Renormalisation of fourth-order coefficients by cubic couplings

1. Premises and conventions

E(u, η) is the Born–Oppenheimer energy per cell of a crystal, measured from a reference structure at u = 0, η = 0. The real number u is the amplitude of one distortion, called the mode. The vector η = (η₁, …, η_N) collects other coordinates: homogeneous strains or amplitudes of other displacement patterns. "Clamped" means η = 0. "Relaxed" means that η minimises E at the given u. No external force or stress acts.

(P1) E is analytic near the reference structure, and its first derivatives vanish there.

(P2) A symmetry operation of the reference structure reverses u and leaves η unchanged, so E(−u, η) = E(u, η).

(P3) The matrix C of second derivatives with respect to η is positive definite at the reference structure. This is the meaning of "stable". No sign is assumed for the curvature along u.

By (P1) the Taylor series has no linear term. By (P2) it has no odd power of u, which removes u³ and the bilinear terms uη_i. The lowest coupling is therefore the cubic term u²η_i. It exerts a force of order u² on η, so count u as order one and η as order two. Through order six,

E = a u² + b u⁴ + u² g·η + ½ η·C·η + E₆ + (order eight),   (1)

E₆ = d u⁶ + u⁴ p·η + ½ u² η·M·η + (1/6) W(η, η, η).   (2)

A dot is a sum over the index of η, and W(η, η, η) = Σ W_ijk η_i η_j η_k. Let subscripts on E denote derivatives at the reference structure, with i standing for η_i. Taylor's theorem gives

a = E_uu/2,   b = E_uuuu/24,   g_i = E_uui/2,   C_ij = E_ij.   (3)

Likewise d = E_uuuuuu/720, p_i = E_uuuui/24, M_ij = E_uuij/2 and W_ijk = E_ijk. The arrays C, M and W are symmetric. The first four terms of (1) define the quartic model. The clamped quartic coefficient is b.

2. Elimination in the quartic model

One coordinate. The energy is E = a u² + b u⁴ + g η u² + Cη²/2 with C > 0. Stationarity in η requires

g u² + Cη = 0,   so   η* = −g u²/C.

At η* the coupling term is −g²u⁴/C and the restoring term is +g²u⁴/(2C). The restoring term takes back half of the gain. The relaxed energy is

E_rel(u) = a u² + b_eff u⁴,   b_eff = b − g²/(2C).   (4)

N coordinates. By (P3) C has an inverse, also symmetric and positive definite. Define the response vector

s = −C⁻¹·g.   (5)

Since C·s = −g, we have −s·C·η = g·η and s·C·s = g·C⁻¹·g. These two identities complete the square:

u² g·η + ½ η·C·η = ½ (η − s u²)·C·(η − s u²) − ½ (g·C⁻¹·g) u⁴.   (6)

By (P3) the first term on the right is zero at η = s u² and positive elsewhere. The unique minimum is η* = s u², and

E_rel(u) = a u² + b_eff u⁴,   b_eff = b − Δ,   Δ = ½ g·C⁻¹·g.   (7)

The harmonic coefficient a is unchanged. A cubic coupling, taken twice and joined by the inverse stiffness, has become a quartic term.

3. Higher terms leave b_eff unchanged

Return to the full series (1). The condition for relaxation is

∂E/∂η = C·η + g u² + (order four) = 0.

Its Jacobian with respect to η at the reference structure is the invertible matrix C. By the implicit function theorem there is a unique analytic solution η*(u) near u = 0 with η*(0) = 0. By continuity the Hessian in η stays positive definite there, so the solution is a local minimum. By (P2) η*(−u) solves the same equation, and uniqueness makes η* even. Hence

η*(u) = s u² + t u⁴ + O(u⁶),

where the terms of order u² in the condition fix s as in (5), and t is some constant vector. Insert this in (1) and (2) and collect powers:

order u²:  a,
order u⁴:  b + g·s + ½ s·C·s,
order u⁶:  d + p·s + ½ s·M·s + (1/6) W(s, s, s) + t·(g + C·s).

With g·s = −2Δ and s·C·s = 2Δ, the second line is b − Δ. In the third line t drops out, because g + C·s = 0. Thus

E_rel(u) = a u² + b_eff u⁴ + d_eff u⁶ + O(u⁸),   (8)

d_eff = d + p·s + ½ s·M·s + (1/6) W(s, s, s).   (9)

Under (P1)–(P3), therefore, b_eff of (7) is the fourth-order Taylor coefficient of the relaxed energy, whatever the higher couplings are.

Odd coordinates. Add a stable coordinate ζ, of stiffness k > 0, that changes sign together with u. Take u to be a normal coordinate, so that no term uζ occurs. The lowest terms containing ζ are

(h u³ + u w·η) ζ + ½ k ζ²,

with constants h and w. At η = s u² their minimum lies at ζ = −(h + w·s)u³/k and has the value −(h + w·s)²u⁶/(2k). Such a coordinate changes d_eff and leaves b_eff unchanged.

4. Properties of the correction

Sign. Let e_m be orthonormal eigenvectors of C, with eigenvalues K_m > 0. Then

Δ = Σ_m (g·e_m)²/(2K_m) ≥ 0.   (10)

Each eigenvector contributes a non-negative term, and all terms vanish if and only if g = 0. Relaxation of stable coordinates thus lowers the quartic coefficient whenever g ≠ 0, whatever the signs of the g_i. At equal coupling, the softer eigenvector contributes more.

Choice of coordinates. Put η = A·η′ with A an invertible matrix. Then g′ = Aᵀ·g and C′ = Aᵀ·C·A. The factors A cancel in g′·C′⁻¹·g′, so Δ does not depend on the basis or the normalisation of η.

Partial relaxation. Put η = s′u² in (6), with an arbitrary trial vector s′:

b + g·s′ + ½ s′·C·s′ = b_eff + ½ (s′ − s)·C·(s′ − s).   (11)

A trial response gives an upper bound on b_eff, with an error quadratic in s′ − s. Now minimise the left side over a subspace of the coordinates. The subspace contains s′ = 0, where the left side equals b. The partially relaxed coefficient therefore lies between b_eff and b.

5. The coefficients as response quantities

Multiply (7) by 24 and use (3):

d⁴E_rel/du⁴ at u = 0 equals E_uuuu − 3 Σ_ij E_uui (C⁻¹)_ij E_uuj.   (12)

The third derivative in (12) can be read in two ways. First, by (1) the force on η_i in the clamped structure is −g_i u² + O(u⁴). Second, at fixed η the coefficient of u² is a + g·η + O(η²). Give the mode the kinetic energy ½ m (du/dt)², with t now the time and m constant. Its squared harmonic frequency at fixed η is ω² = 2(a + g·η)/m to first order in η, so

g_i = (m/2) ∂ω²/∂η_i at η = 0.   (13)

For density functional perturbation theory, take an insulator whose Kohn–Sham energy is a smooth functional with a non-degenerate minimum, up to rotations among the occupied orbitals. The 2n + 1 theorem then applies: orbital derivatives through order n determine energy derivatives through order 2n + 1. The first-order orbitals for the perturbations u and η_i determine a, C and g, and hence the whole correction Δ. The orbitals through second order determine the clamped coefficient b.

6. Positive b_eff: the double well

Take the quartic model with a < 0 and b_eff > 0. Complete the square in u²:

E_rel = b_eff [u² + a/(2b_eff)]² − a²/(4b_eff).

The minima lie at u = ±u₀. Their position and their depth D below the reference energy are

u₀² = −a/(2b_eff),   D = a²/(4b_eff).   (14)

The clamped well follows on replacing b_eff by b. Relaxation multiplies both u₀² and D by b/b_eff ≥ 1.

The curvature of E_rel at the minimum is 2a + 12 b_eff u₀² = 8 b_eff u₀². If instead η is frozen at s u₀², the curvature along u is

2a + 12 b u₀² + 2 g·s u₀² = (−4b_eff + 12b − 4Δ) u₀² = 8 b u₀².

The frozen and the relaxed curvature stand in the same ratio b/b_eff.

7. Negative b_eff: a first-order transition

Let E depend continuously on a control parameter that drives a through zero from above. The equilibrium state is the global minimum. A transition is called first order if the equilibrium u jumps.

Suppose b_eff < 0 at a = 0. By (8), E_rel is then negative at some small u₁ ≠ 0. By continuity E_rel(u₁) stays negative for small positive a, where u = 0 is still a strict local minimum. The reference structure thus ceases to be the global minimum while it is locally stable, and the new minimum cannot grow continuously out of it.

With b_eff < 0 the quartic model is unbounded below, so locating the jump needs a further premise. Take (8) truncated after u⁶, with d_eff > 0, and hold b_eff and d_eff fixed as a varies. With x = u² ≥ 0,

E_rel = x [d_eff (x + b_eff/(2d_eff))² + a − b_eff²/(4d_eff)].   (15)

The stationary points with x > 0 solve a + 2b_eff x + 3d_eff x² = 0:

x± = [−b_eff ± √(b_eff² − 3a d_eff)]/(3d_eff).   (16)

The second derivative with respect to x is ±2√(b_eff² − 3a d_eff) at these points, so x₊ is a minimum and x₋ a maximum.

Case b_eff ≥ 0. There is no positive root for a > 0. For a < 0 the root x₊ is positive and tends to zero as a → 0. The transition is continuous.

Case b_eff < 0. The square in (15) vanishes at a positive x. The bracket can be negative if and only if a < a_t, and at a = a_t the equilibrium x jumps from zero to x_t, where

a_t = b_eff²/(4d_eff),   x_t = |b_eff|/(2d_eff).   (17)

At a_t the maximum lies at x₋ = x_t/3. Inserting this in (15) gives the barrier 4 d_eff x_t³/27 = |b_eff|³/(54 d_eff²). By (16) the distorted and the undistorted minimum coexist for 0 < a < b_eff²/(3d_eff).

Consequently a crystal with b > 0, whose clamped transition is continuous, has a first-order transition when relaxed if g·C⁻¹·g > 2b.

8. A polar mode in a cubic perovskite

Take the quartic model for a reference structure with full cubic symmetry. The mode is a polar vector u n, with n = (n₁, n₂, n₃) a unit vector referred to the cube axes. The eliminated coordinates are the six homogeneous strains in Voigt notation: η₁ = ε_xx, η₂ = ε_yy, η₃ = ε_zz, η₄ = 2ε_yz, η₅ = 2ε_zx, η₆ = 2ε_xy. Inversion reverses the mode and leaves the strains unchanged, which is (P2). For each fixed n, the results above apply with coefficients b(n) and g(n).

The cubic operations permute the axes and reverse their signs. The quadratic invariant is u², so a does not depend on n. The quartic invariants are u⁴ and q u⁴, so

b(n) = b₀ + γ q,   q = n₁²n₂² + n₂²n₃² + n₃²n₁².   (18)

The strain η₁ transforms like n₁², and η₄ like n₂n₃. This leaves three coupling constants, longitudinal (g_L), perpendicular (g_P) and shear (g_S):

g₁ = g_L n₁² + g_P (n₂² + n₃²),   g₄ = g_S n₂n₃,   (19)

with the other components by cyclic permutation. The elastic energy is

½ η·C·η = ½ C₁₁(η₁² + η₂² + η₃²) + C₁₂(η₁η₂ + η₂η₃ + η₃η₁) + ½ C₄₄(η₄² + η₅² + η₆²).

Here C_ij = Ω c_ij, where c_ij are the elastic moduli at u = 0 and Ω is the volume of the reference cell.

Step 1: diagonalise C. There are three eigenspaces:

volume strain, η₁ = η₂ = η₃, with eigenvalue K_A = C₁₁ + 2C₁₂;
two normal strains with η₁ + η₂ + η₃ = 0, with eigenvalue K_E = C₁₁ − C₁₂;
three shears, with eigenvalue C₄₄.

(P3) requires K_A, K_E and C₄₄ to be positive.

Step 2: split g in the same way. Put G_A = g_L + 2g_P and G_E = g_L − g_P. Since n is a unit vector, (19) becomes

g_i = G_A/3 + G_E (n_i² − 1/3),   i = 1, 2, 3.

The first part lies along the volume strain and has squared length G_A²/3. The second part sums to zero over i. Squaring Σ n_i² = 1 gives Σ n_i⁴ = 1 − 2q, and so

Σ (n_i² − 1/3)² = (2/3)(1 − 3q).   (20)

The second part thus has squared length (2/3)(1 − 3q)G_E². The shear part has squared length q g_S².

Step 3: apply (10), dividing each squared length by twice its eigenvalue:

Δ(n) = Δ_A + (1 − 3q) Δ_E + 3q Δ_S,   (21)

Δ_A = G_A²/(6K_A),   Δ_E = G_E²/(3K_E),   Δ_S = g_S²/(6C₄₄).

Subtract this from (18):

b_eff(n) = b_T + γ_eff q,   (22)

b_T = b₀ − Δ_A − Δ_E,   γ_eff = γ + 3(Δ_E − Δ_S).

By (5) the relaxed strains are η_i = s_i u², with

s_i = −G_A/(3K_A) − (G_E/K_E)(n_i² − 1/3) for i = 1, 2, 3,   s₄ = −g_S n₂n₃/C₄₄,   (23)

and s₅, s₆ by cyclic permutation.

Step 4: find the range of q. As a sum of squares q ≥ 0, with equality along ⟨100⟩, the tetragonal directions (T). By (20) q ≤ 1/3, with equality along ⟨111⟩, the rhombohedral directions (R). The orthorhombic directions ⟨110⟩ (O) have q = 1/4. All three terms of (21) are non-negative on this range. Relaxation therefore raises the quartic coefficient in no direction, although the anisotropy γ can move either way.

Step 5: compare the wells. At q = 1/3,

b_R = b_T + γ_eff/3 = b₀ + γ/3 − Δ_A − Δ_S.   (24)

Assume a < 0, b_T > 0 and b_R > 0. Being linear in q, b_eff(n) is then positive in every direction. By (14) the deepest well has the smallest b_eff(n), which lies at an end of the range of q:

γ_eff > 0: tetragonal ground state, D_T = a²/(4b_T);
γ_eff < 0: rhombohedral ground state, D_R = a²/(4b_R).

In both cases the orthorhombic depth lies between the other two. The well at the opposite end of the range is a saddle point, since turning n away from it at fixed u lowers the energy.

The volume term Δ_A is the same in all directions and does not enter γ_eff. The term Δ_E favours T, and Δ_S favours R. A crystal that is rhombohedral when clamped (γ < 0) is tetragonal when relaxed if and only if

Δ_E − Δ_S > |γ|/3.   (25)

9. Numerical illustration: a model on the cell of PbTiO₃

The compiled lattice constants of tetragonal PbTiO₃ at 300 K are a_L = 3.904 Å and c_L = 4.152 Å (listed by Wikipedia). The model takes a_L²c_L = 63.3 Å³ as its reference volume Ω, and r = c_L/a_L = 1.064 as the axial ratio of its tetragonal minimum. The amplitude u is a length. The following parameters are assumed, so the results below belong to the model and not to the material:

moduli: c₁₁ = 300 GPa, c₁₂ = 100 GPa, c₄₄ = 100 GPa;
clamped quartic terms: b₀ = 15 eV/Å⁴, γ = −15 eV/Å⁴;
couplings: g_L = −40 eV/Å², g_P = 2 eV/Å², g_S = −10 eV/Å².

The stiffness eigenvalues are K_A = 197 eV, K_E = 79.0 eV and C₄₄ = 39.5 eV. All are positive, so (P3) holds. The couplings combine to G_A = −36 eV/Å² and G_E = −42 eV/Å². From (21),

Δ_A = 1.09 eV/Å⁴,   Δ_E = 7.44 eV/Å⁴,   Δ_S = 0.422 eV/Å⁴.

The difference Δ_E − Δ_S = 7.02 eV/Å⁴ exceeds |γ|/3 = 5 eV/Å⁴. Condition (25) is met, and the anisotropy changes sign to γ_eff = 6.06 eV/Å⁴.

The axial ratio fixes a. For n along [001], (23) gives s₁ = s₂ = −0.116 Å⁻² and s₃ = 0.415 Å⁻². The condition (1 + s₃u₀²)/(1 + s₁u₀²) = r yields

u₀² = (r − 1)/(s₃ − r s₁),   u₀ = 0.343 Å.

The strains are η₁ = η₂ = −1.37 % and η₃ = 4.89 %. By (14), a = −2b_T u₀² = −1.52 eV/Å². With this a, equations (14), (18) and (22) give the quartic coefficients (in eV/Å⁴) and the depths (in meV per cell):

Direction | b | b_eff | D clamped | D relaxed
T ⟨100⟩ | 15.00 | 6.46 | 38.7 | 89.7
O ⟨110⟩ | 11.25 | 7.98 | 51.6 | 72.7
R ⟨111⟩ | 10.00 | 8.48 | 58.0 | 68.4

Every b_eff is positive and smaller than its clamped value, so every well deepens. Clamped, R lies 19.3 meV per cell below T. Relaxed, T lies 21.4 meV per cell below R. The order reverses because relaxation multiplies the tetragonal depth by 2.32 and the rhombohedral depth by the smaller factor 1.18.

Finally, multiply the three couplings by a common factor λ > 0 at fixed a, b₀, γ and C. Each term of (21) scales as λ². The anisotropy γ_eff vanishes at λ₁ and the coefficient b_T at λ₂, where

λ₁ = √[|γ|/(3(Δ_E − Δ_S))] = 0.844,   λ₂ = √[b₀/(Δ_A + Δ_E)] = 1.33.

At λ₂ the coefficient b_R is still positive. The ground state of the model is rhombohedral for λ < λ₁ and tetragonal for λ₁ < λ < λ₂, the interval that contains the assumed couplings. For λ > λ₂ the quartic coefficient along ⟨100⟩ is negative. With a positive sixth-order term to bound the energy, the transition out of the cubic structure on lowering a is then of first order, by section 7.

A single crossing at λ₁, where γ_eff vanishes, reverses the order of the three curves of b_eff against λ, drawn for T, O and R at fixed C, b₀ = 15 eV/Å⁴ and γ = −15 eV/Å⁴. They start from the clamped values at λ = 0 and pass through the relaxed values of the table at λ = 1; as long as all are positive, the lowest curve gives the deepest well. The tetragonal curve falls fastest, because it carries the whole of Δ_E, and reaches zero at λ₂ = 1.33 while the other two are still positive.

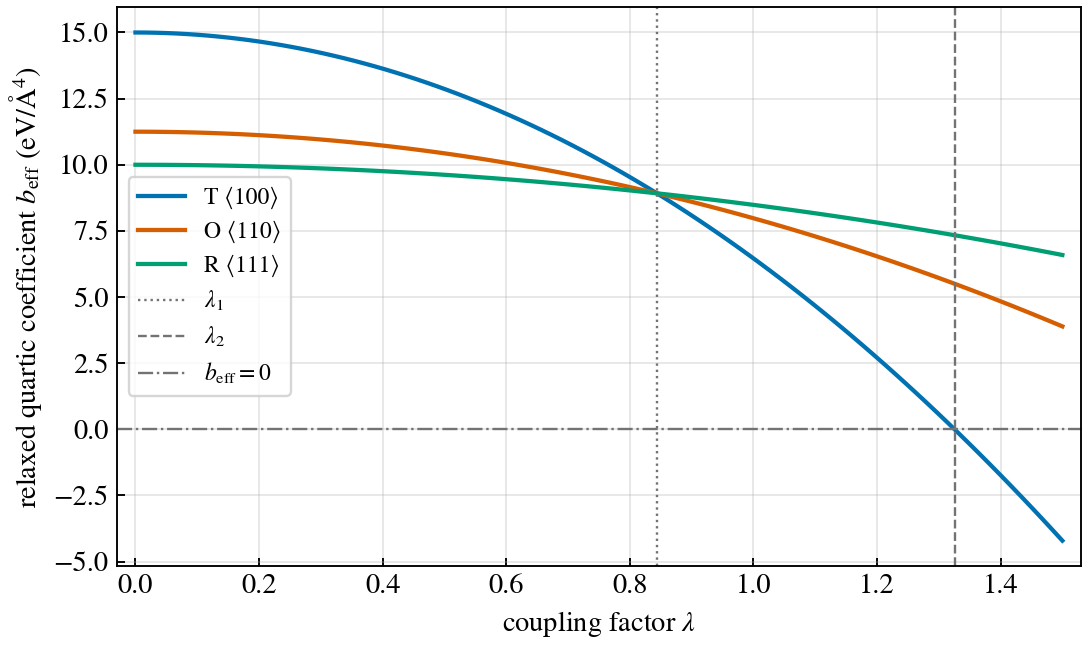

